Mobility run for the stretched phosphorene-like sheet is back: two conduction edges, 300 K, 5 × 10¹² electrons/cm², and the same scattering time of 20 fs in both edges. I need one strain setting for a sheet that carries transistors in both directions, each with at least 100 cm²/Vs.

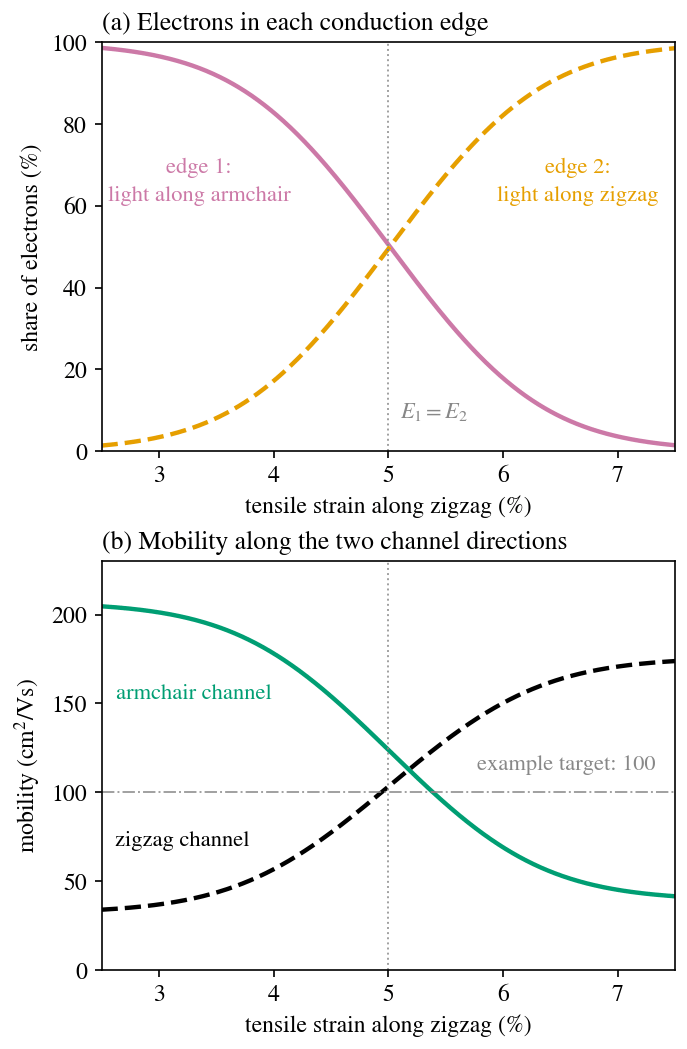

The dotted line marks the strain where the two edges have equal energy. In (a) the electrons are split almost evenly there. But in (b) the teal and black curves meet to the right of that line. Why does equal mobility come later than equal sharing?

Idea: the edges are not equally lopsided. With equal scattering times, each electron contributes in proportion to 1/mass along the channel. So I take the difference of 1/mass between each edge's light and heavy directions, using the model's masses in units of the free-electron mass:

- edge 1: $1/0.17 - 1/1.1 = 4.97$ in favour of armchair
- edge 2: $1/0.20 - 1/0.90 = 3.89$ in favour of zigzag

An edge-1 electron pulls harder for its direction, so edge 2 needs a majority to balance it. If $s$ is the share in edge 2, then

$$4.97\,(1-s) = 3.89\,s \quad\Rightarrow\quad s = \frac{4.97}{8.86} = 0.56$$

Test: find 56% on the orange dashed curve in (a), then drop straight down into (b). I land on the crossing of the two mobility curves, as near as I can read it. The explanation holds.

Now the setting. Both channels meet the target only where teal and black are both above the grey line. Black enters at the left end of that window and teal leaves at the right end. The dotted line is a poor place to aim: black has barely cleared 100 there, and losing 0.1% strain would put it below. At 5.2%, near the middle of the window, I can afford an error of about 0.2% either way.

**Choice for two directions: 5.2% strain, held to ±0.2%.**

**Choice for one direction only:** stay away from the crossing. A zigzag channel at 7% has higher mobility, and its curve is much flatter. From 6.5 to 7.5% it gains only about 10 cm²/Vs, whereas near the crossing the same 1% step is worth about 50. Sloppy strain control matters far less there.

Before anyone sets a clamp to 5.2%: the band inputs are rough. If the edges start 0.05 eV further apart than assumed, the crossing moves up by a full 1% strain, five times my tolerance. The 20 fs is rough too, and it scales both mobility curves together. Compare the height of their crossing with the grey line: a time a little over a tenth shorter would close the window altogether. So on a real sheet, measure both directions while stretching, stop where they agree, and check that the common value still clears 100.